Question: How does photon exchange through a detuned cavity twist a collective spin, and how much squeezing does it give?

I have N Yb atoms, treated as two-level systems, in an undriven high-finesse cavity that is detuned from their transition. All of them start in the same equal superposition of the two levels. The cavity should let them swap excitations through a term S₊S₋. How does a swap turn into the one-axis twisting Sz²? Where do the best squeezing, of order N^(−2/3), and the time needed to reach it come from? I would like two independent derivations, with the assumptions of each.

Answer

The swap is a twist because S₊S₋ = S² − Sz² + Sz and the cavity conserves S². Route 1 below finds the energy shifts of the Dicke states and then the quantum moments of the spin. Route 2 solves classical equations for field and spin and averages over Gaussian initial conditions.

Conventions

Set ħ = 1. The collective spin is S = ½ Σⱼ σⱼ, with S± = Sx ± iSy, and a annihilates a cavity photon. Every atom has the same coupling g. The detuning is Δ = ω(atom) − ω(cavity). In the rotating-wave approximation and in the frame rotating at the atomic frequency,

H = −Δ a†a + g(a†S₋ + aS₊).   (1)

The photon number decays at the rate κ, with jump operator √κ a. Take Δ > 0; the opposite sign reverses the twist and gives the same squeezing. Emission into free space is left out until the section on losses. At t = 0 the cavity is empty and all spins point along +x.

Define y = 2Sy/√N and z = 2Sz/√N. Their symmetrised covariance matrix V starts as the unit matrix. With the mean spin along x and the contrast C = 2⟨Sx⟩/N, the Wineland squeezing parameter is N times the smallest transverse spin variance divided by ⟨Sx⟩². That is,

ξ² = λ/C²,   λ = 2D/[T + √(T² − 4D)],   (2)

where λ is the smaller eigenvalue of V, D = det V and T = tr V. For T² ≫ D, λ tends to D/T.

Route 1: level shifts and quantum moments

Step 1. The effective Hamiltonian.

Since S² commutes with H and with a, the atoms stay in the Dicke states of total spin J = N/2 and projection m. Between photon losses the system evolves under (1) with Δ replaced by Δ + iκ/2. This operator conserves Sz + a†a, so the empty-cavity states |m, 0⟩ lie in different blocks and nondegenerate perturbation theory applies to each.

The state |m, 0⟩ couples to |m−1, 1⟩, whose complex energy is −(Δ + iκ/2). The matrix element is g√M, where M = (J + m)(J − m + 1) is the eigenvalue of S₊S₋. The second-order shift is

g²M/(Δ + iκ/2) = (χ − iΓ/2)M,

χ = g²Δ/(Δ² + κ²/4),   Γ = g²κ/(Δ² + κ²/4).   (3)

To first order the one-photon amplitude is g√M/(Δ + iκ/2). Hence a acts on the perturbed states as gS₋/(Δ + iκ/2), and the jump operator becomes √Γ S₋ up to a phase. The atoms therefore emit collectively at the rate Γ and evolve under

H(eff) = χS₊S₋ = χ(S² − Sz² + Sz).

The term χS² is a constant. The term χSz commutes with the rest and is removed by a frame rotating about z. What remains is −χSz².

Write τ = χt. Since Γt = τκ/Δ, the collective emission disappears as κ/Δ → 0 at fixed N and τ. Take that limit.

Step 2. The moments.

Up to a constant, −χSz² is −(χ/2) times the sum of σⱼᶻσₖᶻ over all pairs. Each σᶻ is conserved, so spin j precesses at a rate set by the others. With σ⁺ = |↑⟩⟨↓|,

σⱼ⁺(t) = σⱼ⁺ exp(−iτ Σₖ σₖᶻ),   k ≠ j.

The initial state is a product in which each spin has ⟨σ⁺⟩ = ½, ⟨exp(−iτσᶻ)⟩ = cos τ and ⟨σᶻ exp(−iτσᶻ)⟩ = −i sin τ. Raising two spins together leaves their mutual energy unchanged and doubles the phase from the other N − 2. Multiplying the single-spin factors and counting terms gives

⟨S₊⟩ = (N/2)(cos τ)^(N−1),

⟨S₊²⟩ = [N(N−1)/4](cos 2τ)^(N−2),

½⟨S₊Sz + SzS₊⟩ = −i[N(N−1)/4] sin τ (cos τ)^(N−2).

In the last line the same-atom terms vanish because σ⁺ and σᶻ anticommute. The first line is real and ⟨Sz⟩ = 0, so the mean spin stays on the x axis.

The conserved moments are ⟨Sz²⟩ = N/4 and ⟨S₊S₋ + S₋S₊⟩ = N(N+1)/2. Using 4Sy² = S₊S₋ + S₋S₊ − S₊² − S₋², we obtain

Vzz = 1,
Vyy = 1 + (N−1)[1 − (cos 2τ)^(N−2)]/2,
Vyz = −(N−1) sin τ (cos τ)^(N−2),
C = (cos τ)^(N−1).   (4)

Equations (2) and (4) give ξ² in closed form.

Step 3. Large N.

The leading parts of Vyy and Vyz² cancel in the determinant, so expand D as a whole. With u = sin²τ,

D = 1 + (N−1)[½ − ½(1 − 2u)^(N−2) − (N−1)u(1 − u)^(N−2)].

The binomial theorem turns this into

D = 1 + (N−1)[−u + 2(N−2)u² + (N−2)(N−3)(N−13)u³/6 + …].

The coefficient of uᵖ in the bracket is at most (2N)ᵖ/(p−1)! in size, so the omitted terms are of order (Nu)⁴ for small Nu.

Now let N → ∞ at fixed s = τN^(2/3), which makes u ≈ s²N^(−4/3). The linear and quadratic terms contribute to D at orders N^(−1/3) and N^(−2/3), and the remainder at order N^(−1/3). The cubic term tends to s⁶/6. Thus

D ≈ 1 + N⁴τ⁶/6.

Because Nτ² = s²N^(−1/3) tends to zero, (4) also gives T ≈ N²τ² and C ≈ 1. Then T² ≫ D, and (2) becomes

ξ² ≈ 1/(Nχt)² + N²(χt)⁴/6,   (5)

with relative corrections of order N^(−1/3).

Route 2: a classical field and a sheared noise distribution

Step 1. The field follows the spin.

Take the Heisenberg equations of (1), include the field damping, and replace the operators by numbers:

da/dt = (iΔ − κ/2)a − igS₋,
dS₋/dt = 2ig a Sz,
dSz/dt = 2g Im(aS₊).

If the spin changes slowly compared with |Δ + iκ/2|, the field is the forced response of a damped oscillator,

a = gS₋/(Δ + iκ/2).

Drop its free oscillation and insert this response in the spin equations:

dS₋/dt = (2iχ + Γ)SzS₋,   dSz/dt = −Γ|S₊|².

Here χ and −Γ/2 are the real and imaginary parts of g²/(Δ + iκ/2), which reproduces (3). The part of the field in phase with the dipole turns the spin about z, and the part in quadrature drains its energy.

For κ/Δ → 0, Sz is constant and S₊ acquires the factor exp(−2iχSz t). The azimuth φ of the spin obeys dφ/dt = −2χSz. Since φ and Sz are canonically conjugate, this is the motion generated by −χSz². At fixed spin length that Hamiltonian differs by a constant from χ|S₊|².

Step 2. The initial noise.

In the initial state Sx equals N/2, while Sy and Sz are each a sum of N independent values ±½, with zero symmetrised covariance. For large N, following the central limit theorem, represent them by independent Gaussian variables y₀ and z of zero mean and unit variance.

Each member of this ensemble turns through the angle −θz, where θ = τ√N. Therefore

y = y₀ cos θz − √N sin θz,
2Sx/N = cos θz + (y₀/√N) sin θz.   (6)

Put b = θ² = Nτ². The Gaussian average ⟨cos θz⟩ = exp(−b/2) and its derivative with respect to θ give ⟨z sin θz⟩ = θ exp(−b/2). Doubling θ gives ⟨cos 2θz⟩ = exp(−2b). It follows that

Vzz = 1,
Vyy = exp(−b)(cosh b + N sinh b),
Vyz = −√(Nb) exp(−b/2),
C = exp(−b/2),

and so

D = exp(−b)[cosh b + N(sinh b − b)].

Step 3. Large N.

At fixed s = τN^(2/3), b tends to zero, Nb grows without bound and Nb³ = s⁶ stays fixed. With sinh b − b ≈ b³/6 we get D ≈ 1 + Nb³/6, T ≈ Nb and C ≈ 1. Hence

ξ² ≈ 1/(Nb) + b²/6 = 1/(Nχt)² + N²(χt)⁴/6,

which is (5) again.

The two terms can be read off from the expansion of (6),

y ≈ y₀ − Nτz + (N²τ³/6)z³.

The linear term shears the noise disc into an ellipse of the same area. Its long axis has variance (Nτ)², so its short axis has variance 1/(Nτ)².

The cubic term bends the ellipse. Write z³ = 3z + (z³ − 3z). The first part changes the slope, which a rotation of the measurement axis absorbs. The second is uncorrelated with z and has variance 6. It adds 6(N²τ³/6)² to the unit variance of y₀, and division by (Nτ)² gives N²τ⁴/6.

The optimum

In terms of s, (5) reads ξ² = N^(−2/3)(1/s² + s⁴/6). The bracket diverges at small and at large s. Its derivative, −2/s³ + 2s³/3, vanishes at s⁶ = 3. The minimum is therefore

χt = 3^(1/6) N^(−2/3),   ξ² = (3^(2/3)/2) N^(−2/3).   (7)

The prefactors are 1.20 and 1.04. The optimal s does not depend on N, so it lies within the limit used in both routes.

How small the losses must be

Route 2 extends to weak loss. Add to da/dt the vacuum input √κ η(t), a complex white noise with ⟨η(t)η*(t′)⟩ = ½δ(t − t′). Each quadrature of η has strength ¼. Through dSz/dt = 2g Im(aS₊), with |S₊| ≈ N/2, the variance of Sz then grows at the rate N²Γ/4, and that of z at the rate NΓ.

Independent emission into free space at the rate γ per excited atom lowers Sz by one at the total rate Nγ/2. This adds 2γ to the diffusion rate of z. So z = z₀ + w(t), where w is a random walk of variance rt and r = NΓ + 2γ.

Let rt be at most of order N^(−2/3). The accompanying drift tilts the mean spin by rt/2 and changes the coefficients of the motion by relative amounts of order rt, both of which vanish at large N. The shear is now y = y₀ − Nχ∫z dt′, with the integral running from 0 to t. Integrating by parts, the narrow combination is

z + y/(Nτ) = y₀/(Nτ) + ∫(t′/t) dw(t′).

The last term has variance rt/3, so (5) gains the term (NΓ + 2γ)t/3. At the time given in (7), its ratio to the lossless minimum is

ε = [2/(3√3)](Nκ/Δ + 2γ/χ).   (8)

Reaching (7) thus requires Δ ≫ Nκ and χ ≫ γ. Since then χ ≈ g²/Δ, the two conditions together require g²/(κγ) ≫ N.

Numbers for a model of your sample

Represent the Yb atoms by N = 1000 two-level systems, with the assumed values g/2π = 10 kHz, κ/2π = 10 kHz and Δ/2π = 100 MHz. The following results belong to this model.

Equation (3) gives χ/2π = 1.00 Hz. Equation (7) gives ξ² = 0.0104, a noise reduction of 19.8 dB, at t = 1.91 ms. By (8), cavity loss adds 3.8 percent to ξ². The free-space term would equal the whole lossless minimum at γ/2π = 1.3 Hz.

Minimising the closed form (2), (4) numerically and comparing it with the limit (7) gives:

N = 100: ξ² = 0.0629 at χt = 0.0504; limit 0.0483 at 0.0557
N = 1000: ξ² = 0.0119 at χt = 0.0115; limit 0.0104 at 0.0120
N = 10000: ξ² = 0.00239 at χt = 0.00254; limit 0.00224 at 0.00259
N = 100000: ξ² = 4.98 × 10⁻⁴ at χt = 5.53 × 10⁻⁴; limit 4.83 × 10⁻⁴ at 5.57 × 10⁻⁴

The ratio of the closed-form minimum to the limit falls from 1.30 in the first row to 1.03 in the last.

The passage from the closed form (2), (4) to the large-N law (5) can be followed by plotting N^(2/3)ξ² against s = χtN^(2/3) for these four values of N, without losses. The limit 1/s² + s⁴/6 first falls as the shear narrows the noise ellipse, reaches 1.04 at s = 1.20, and then rises as the ellipse bends. At finite N the minimum lies higher and comes at a slightly smaller s, and the curves close in on the limit as N grows.

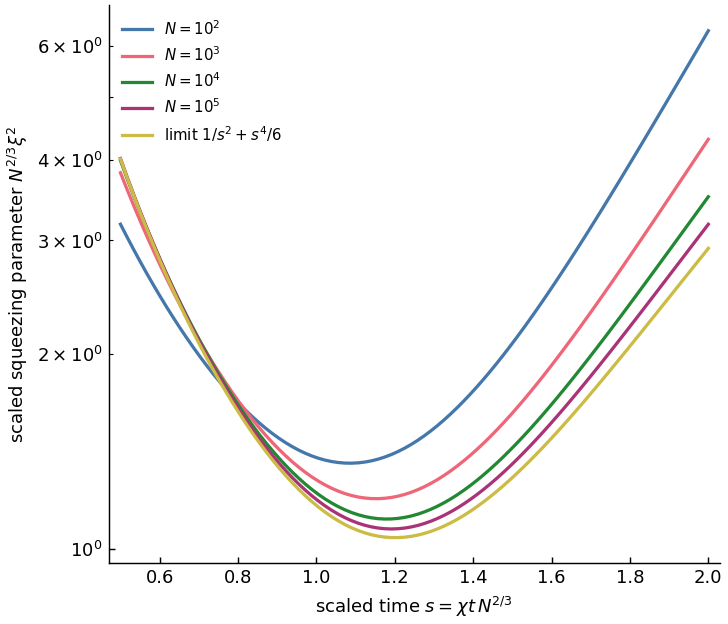

What each route assumes

Both routes assume two-level atoms with equal, constant couplings to one mode, the rotating-wave approximation, and an initial product state along x. For (5) and (7), both take weak coupling and vanishing loss first, at fixed N and χt, and then large N at fixed s.

Route 1 treats the coupling between Dicke states as a perturbation. Since M ≤ (N+1)²/4, its premise is g(N+1)/2 ≪ |Δ + iκ/2|, which means a nearly empty cavity. The ratio of the two sides is 0.050 in the model. It assumes nothing about the shape of the spin distribution: under −χSz², the moments (4) hold for every N ≥ 2 and every τ. Large N enters in its third step.

Route 2 assumes that the field follows the spin. The dipole changes at a rate of at most Ng²/|Δ + iκ/2|, so its premise is g√N ≪ |Δ + iκ/2|. That ratio is 0.0032 in the model. It also replaces operators by numbers with Gaussian initial noise, which takes N ≫ 1 from the start and discards the discreteness of Sz. As a consequence it misses the revival |C| = 1 that (4) gives at τ = π. In the limit of fixed s its D, T and C agree with those of route 1. The loss ratio (8) rests on the premises of route 2, together with white vacuum noise, independent free-space emission and rt at most of order N^(−2/3).